Dear colleague,

Removing an electron from a negatively charged trap in a polar gate oxide costs more when the ions of the oxide have no time to move than when they relax. The part of the excess due to the surrounding medium is the outer-sphere reorganisation energy $\lambda$. I derive it for you twice, from a free-energy functional of the polarisation and from the work of charging, and then set out what each route assumes.

## Model and result

Units are SI. The trap is a quantum solute with two electronic states, $i=1,2$. Each has a fixed, localised charge density $\rho_i$ and an internal energy $U_i$ that excludes the electrostatic energy of $\rho_i$. The symbol $\Delta$ means state 2 minus state 1.

The medium is a linear dielectric at fixed temperature. Its fast (electronic) polarisation follows a change of state at once, while its slow (ionic or orientational) polarisation stays frozen during the change. The relative permittivity is $\varepsilon_\infty$ with the slow part frozen and $\varepsilon_s>\varepsilon_\infty$ with it free. I write $\varepsilon_0$ for the vacuum permittivity and define

$$C=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}>0 .$$

Unless I say otherwise, the medium is homogeneous and isotropic and fills all space. The displacement $\mathbf D_i$ is then the curl-free field that obeys $\nabla\cdot\mathbf D_i=\rho_i$ and vanishes at infinity.

Let $G_{\rm eq}(i)$ be the free energy of state $i$ with the medium relaxed, and $G_{\rm neq}$ that of state 2 with the slow polarisation of state 1. The result to be proved is

$$G_{\rm neq}=G_{\rm eq}(2)+\lambda,\qquad \lambda=\frac{C}{2\varepsilon_0}\int|\mathbf D_2-\mathbf D_1|^2\,dV\ge0. \tag{1}$$

As a special case, let $\Delta\rho$ consist of charges $+q$ and $-q$ spread uniformly over spherical surfaces A and B. Their radii are $a$ and $b$, their centres are $R\ge a+b$ apart, and the medium fills their interiors too. Then

$$\lambda=\frac{q^2C}{4\pi\varepsilon_0}\left(\frac1{2a}+\frac1{2b}-\frac1R\right). \tag{2}$$

## First derivation: a functional of the slow polarisation

Treat the slow polarisation $\mathbf P(\mathbf r)$ as a coordinate that can take any prescribed value. The free energy is the field energy of the charge $\rho_i-\nabla\cdot\mathbf P$ in the fast background, plus a local harmonic cost of creating $\mathbf P$:

$$G_i[\mathbf P]=U_i+\int\left(\frac{\varepsilon_0\varepsilon_\infty}{2}|\mathbf E|^2+\frac{|\mathbf P|^2}{2\varepsilon_0\chi}\right)dV .$$

The constant $\chi$ will be fixed below. By Helmholtz's theorem, $\mathbf P$ splits into a curl-free part $\mathbf P_L$ and a divergence-free part $\mathbf P_T$, with $\int\mathbf P_L\cdot\mathbf P_T\,dV=0$. Since $\mathbf E$ is curl-free, Gauss's law gives $\varepsilon_0\varepsilon_\infty\mathbf E=\mathbf D_i-\mathbf P_L$. The part $\mathbf P_T$ adds the same positive quadratic term to both states and does not couple to the charge, so I set it to zero. This leaves

$$G_i[\mathbf P]=U_i+\frac1{2\varepsilon_0}\int\left(\frac{|\mathbf D_i-\mathbf P|^2}{\varepsilon_\infty}+\frac{|\mathbf P|^2}{\chi}\right)dV. \tag{3}$$

The minimum lies at $\mathbf P_i=\chi\mathbf D_i/(\varepsilon_\infty+\chi)$, where $\mathbf E=\mathbf D_i/[\varepsilon_0(\varepsilon_\infty+\chi)]$. This must be the static field $\mathbf D_i/(\varepsilon_0\varepsilon_s)$. Hence $\chi=\varepsilon_s-\varepsilon_\infty$ and $\mathbf P_i=\varepsilon_\infty C\,\mathbf D_i$.

Completing the square in (3) gives

$$G_i[\mathbf P]=G_{\rm eq}(i)+\frac\kappa2\int|\mathbf P-\mathbf P_i|^2\,dV, \tag{4}$$

with

$$G_{\rm eq}(i)=U_i+\int\frac{|\mathbf D_i|^2}{2\varepsilon_0\varepsilon_s}\,dV,\qquad \kappa=\frac1{\varepsilon_0}\left(\frac1{\varepsilon_\infty}+\frac1\chi\right)=\frac1{\varepsilon_0\varepsilon_\infty^2C}.$$

The two states are thus paraboloids of equal curvature with displaced minima. By definition $G_{\rm neq}=G_2[\mathbf P_1]$, so

$$\lambda=\frac\kappa2\int|\Delta\mathbf P|^2\,dV=\frac{\kappa\,\varepsilon_\infty^2C^2}{2}\int|\Delta\mathbf D|^2\,dV ,$$

which is (1).

For the two spheres, write $\Delta\mathbf D=q(\mathbf u_A-\mathbf u_B)$. Each $\mathbf u$ vanishes inside its sphere and points radially outward with magnitude $1/(4\pi r^2)$ outside it, $r$ being the distance from that sphere's centre. The squared terms are

$$\int|\mathbf u_A|^2\,dV=\int_a^\infty\frac{dr}{4\pi r^2}=\frac1{4\pi a},\qquad \int|\mathbf u_B|^2\,dV=\frac1{4\pi b}.$$

For the cross term, use spherical coordinates about the centre of A. The angular integral produces the flux $\Phi(r)$ of $\mathbf u_B$ through the sphere of radius $r$, which by Gauss's law is the fraction of surface B that this sphere encloses. That fraction is 0 for $r<R-b$ and 1 for $r>R+b$. In between, the law of cosines gives $\Phi=[r^2-(R-b)^2]/(4Rb)$. Because $R-b\ge a$,

$$\int\mathbf u_A\cdot\mathbf u_B\,dV=\int_a^\infty\frac{\Phi(r)\,dr}{4\pi r^2}=\frac1{4\pi}\left[\frac{b}{R(R+b)}+\frac1{R+b}\right]=\frac1{4\pi R}.$$

Therefore $\int|\Delta\mathbf D|^2dV=(q^2/4\pi)(1/a+1/b-2/R)$, and (1) becomes (2).

## Second derivation: reversible charging

This route uses no polarisation coordinate, and it allows an inhomogeneous medium. A charge density $\rho$ produces the potential $K_s\rho$ when the medium relaxes fully. With the slow polarisation clamped, an added density $\delta\rho$ changes the potential by $K_\infty\delta\rho$. Write $\langle\rho,\phi\rangle=\int\rho\phi\,dV$. Both operators are linear and obey Green's reciprocity, $\langle\rho,K\rho'\rangle=\langle\rho',K\rho\rangle$.

At fixed temperature the change in free energy equals the reversible work, and adding $\delta\rho$ at potential $\phi$ takes the work $\langle\delta\rho,\phi\rangle$. I reach the non-equilibrium state in two stages.

First, build up the density $\xi\rho_1$, with $\xi$ running from 0 to 1 and the medium relaxed throughout:

$$W_1=\int_0^1\langle\rho_1,\xi K_s\rho_1\rangle\,d\xi=\tfrac12\langle\rho_1,K_s\rho_1\rangle .$$

Next, clamp the slow polarisation where it stands, which takes no work, and add $\xi\,\Delta\rho$. The potential is now $K_s\rho_1+\xi K_\infty\Delta\rho$, so

$$W_2=\langle\Delta\rho,K_s\rho_1\rangle+\tfrac12\langle\Delta\rho,K_\infty\Delta\rho\rangle ,\qquad G_{\rm neq}=U_2+W_1+W_2. \tag{5}$$

The relaxed state 2 is reached by charging directly to $\rho_2=\rho_1+\Delta\rho$ without a clamp. Expanding $\tfrac12\langle\rho_2,K_s\rho_2\rangle$ with reciprocity gives

$$G_{\rm eq}(2)=U_2+W_1+\langle\Delta\rho,K_s\rho_1\rangle+\tfrac12\langle\Delta\rho,K_s\Delta\rho\rangle. \tag{6}$$

When (6) is subtracted from (5), every term containing $\rho_1$ cancels:

$$\lambda=G_{\rm neq}-G_{\rm eq}(2)=\tfrac12\langle\Delta\rho,(K_\infty-K_s)\Delta\rho\rangle. \tag{7}$$

To express this through fields, let the medium have local, isotropic permittivities $\varepsilon_s(\mathbf r)$ and $\varepsilon_\infty(\mathbf r)$. Let $\Delta\mathbf D^s$ and $\Delta\mathbf D^\infty$ be the displacements that $\Delta\rho$ produces in the relaxed and the clamped medium. Both have divergence $\Delta\rho$, so either may serve in the integration by parts $\langle\Delta\rho,\phi\rangle=-\int\Delta\mathbf D\cdot\nabla\phi\,dV$. Pairing each potential with the displacement of the other regime gives

$$\langle\Delta\rho,K_\infty\Delta\rho\rangle=\int\frac{\Delta\mathbf D^s\cdot\Delta\mathbf D^\infty}{\varepsilon_0\varepsilon_\infty}\,dV,\qquad \langle\Delta\rho,K_s\Delta\rho\rangle=\int\frac{\Delta\mathbf D^\infty\cdot\Delta\mathbf D^s}{\varepsilon_0\varepsilon_s}\,dV ,$$

and therefore

$$\lambda=\frac1{2\varepsilon_0}\int C(\mathbf r)\,\Delta\mathbf D^s\cdot\Delta\mathbf D^\infty\,dV. \tag{8}$$

In a homogeneous medium both displacements equal $\mathbf D_2-\mathbf D_1$, and (8) is (1).

The two spheres follow from (7) without a volume integral. At permittivity $\varepsilon$, surface A has the potential $q/(4\pi\varepsilon_0\varepsilon a)$ on itself and acts as a point charge outside. By the mean-value theorem for harmonic functions, its potential averaged over B is $q/(4\pi\varepsilon_0\varepsilon R)$. Adding the corresponding terms for the charge on B gives

$$\langle\Delta\rho,K\Delta\rho\rangle=\frac{q^2}{4\pi\varepsilon_0\varepsilon}\left(\frac1a+\frac1b-\frac2R\right).$$

Half the difference between its values at $\varepsilon_\infty$ and $\varepsilon_s$ is (2).

## Vertical and adiabatic detachment

In state 1 let the trap carry the charge $-e$ on surface A. In state 2 it is neutral, and the electron is at the conduction-band edge. I model that delocalised electron by letting $b$ and $R$ grow without bound. Equation (2) with $q=e$ becomes

$$\lambda=\frac{e^2C}{8\pi\varepsilon_0a}. \tag{9}$$

The adiabatic and vertical detachment energies are

$$I_{\rm ad}=G_{\rm eq}(2)-G_{\rm eq}(1)=\Delta U-\frac{e^2}{8\pi\varepsilon_0\varepsilon_sa},\qquad I_{\rm v}=G_{\rm neq}-G_{\rm eq}(1)=I_{\rm ad}+\lambda .$$

If you tried to obtain $I_{\rm v}$ by replacing $\varepsilon_s$ with $\varepsilon_\infty$ in $I_{\rm ad}$, you would get $I_{\rm ad}-\lambda$, too low by $2\lambda$.

Since (1) is symmetric in the two states, vertical recapture by the relaxed empty trap releases $I_{\rm ad}-\lambda$. Half the sum of the two vertical energies therefore gives you $I_{\rm ad}$, and half their difference gives $\lambda$.

Equation (4) also fixes the thermal spread of the vertical gap, which is linear in $\mathbf P$:

$$G_2[\mathbf P]-G_1[\mathbf P]=I_{\rm v}-\kappa\int(\mathbf P-\mathbf P_1)\cdot\Delta\mathbf P\,dV .$$

Suppose $\mathbf P$ is classical, with weight $\exp(-G_1/k_BT)$. Each normalised component of $\mathbf P-\mathbf P_1$ is then Gaussian, with mean zero and variance $k_BT/\kappa$. The gap is Gaussian too, with mean $I_{\rm v}$ and variance

$$\sigma^2=\kappa k_BT\int|\Delta\mathbf P|^2\,dV=2\lambda k_BT. \tag{10}$$

For a model oxide I assume $\varepsilon_s$ = 20, $\varepsilon_\infty$ = 4, $a$ = 0.3 nm and $I_{\rm ad}$ = 2 eV. The values below belong to this model.

| Quantity | Value (eV) |
|---|---|
| Reorganisation energy of detachment, from (9) | 0.480 |
| Vertical detachment energy | 2.48 |
| Energy released in vertical recapture | 1.52 |
| Standard deviation $\sigma$ at 300 K, from (10) | 0.158 |
| Reorganisation energy of transfer to an identical trap 1 nm away, from (2) | 0.672 |

## What each route assumes

**Both routes** assume linear response and a sharp division into fast and slow polarisation. Both take $\rho_i$ and $U_i$ as fixed: the solute's wavefunction does not adjust to the polarisation, and its own geometry does not change. The $\lambda$ they give is thus the contribution of the surrounding medium. Equation (2) further assumes rigid, uniformly charged, non-overlapping surfaces that leave the medium undisturbed as a dielectric.

**The first route** assumes a definite free energy for every slow polarisation: local, harmonic, and with the same $\chi$ everywhere. It uses homogeneity when it identifies $\varepsilon_0\varepsilon_\infty\mathbf E$ with $\mathbf D_i-\mathbf P_L$. In return it gives the whole surface (4), shows $\lambda\ge0$ as a sum of squares and, with classical statistics added, yields the width (10).

**The second route** assumes reversible charging, reciprocity, and a fast response $K_\infty$ that is independent of where the slow polarisation is clamped. Equation (7) needs neither locality nor homogeneity. Locality enters at (8), and homogeneity in the step from (8) to (1).

You can therefore use (7) for a trap whose centre lies a distance $d>a$ from a plane interface. Let the half-space beyond be a semiconductor channel without free carriers, with the same permittivity $\varepsilon_c$ in both regimes. Continuity of the potential and of the normal displacement requires an image charge $ke$ at distance $2d$ from the centre, with $k=(\varepsilon-\varepsilon_c)/(\varepsilon+\varepsilon_c)$ for oxide permittivity $\varepsilon$. The mean-value theorem gives $\langle\Delta\rho,K\Delta\rho\rangle=e^2[1/a+k/(2d)]/(4\pi\varepsilon_0\varepsilon)$, so

$$\lambda=\frac{e^2}{8\pi\varepsilon_0}\left[\frac Ca+\frac1{2d}\left(\frac{k_\infty}{\varepsilon_\infty}-\frac{k_s}{\varepsilon_s}\right)\right].$$

With an assumed $\varepsilon_c$ = 12, the image strengths are $k_\infty$ = −0.50 and $k_s$ = 0.25. The clamped and relaxed displacements then differ, so the field form that applies is (8). At $d$ = 1 nm the model's gap between vertical and adiabatic detachment falls from 0.480 eV to 0.430 eV.

The distance $d$ is varied in the plot of $\lambda$ below, at fixed $\varepsilon_s$ = 20, $\varepsilon_\infty$ = 4 and $a$ = 0.3 nm, for the channel with $\varepsilon_c$ = 12 and for the extremes $\varepsilon_c=1$ and $\varepsilon_c\to\infty$. You can see that the channel lowers $\lambda$, though by less than an infinitely polarisable half-space would, whereas vacuum beyond the interface raises it. In each case the shift from the homogeneous value of 0.480 eV decays only as $1/d$.

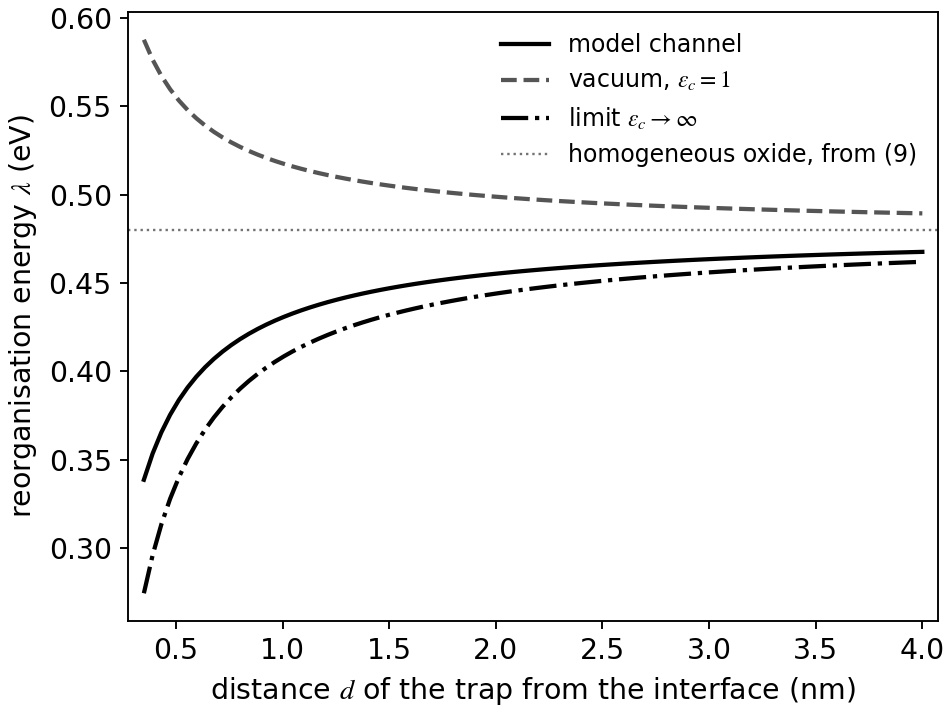

With best wishes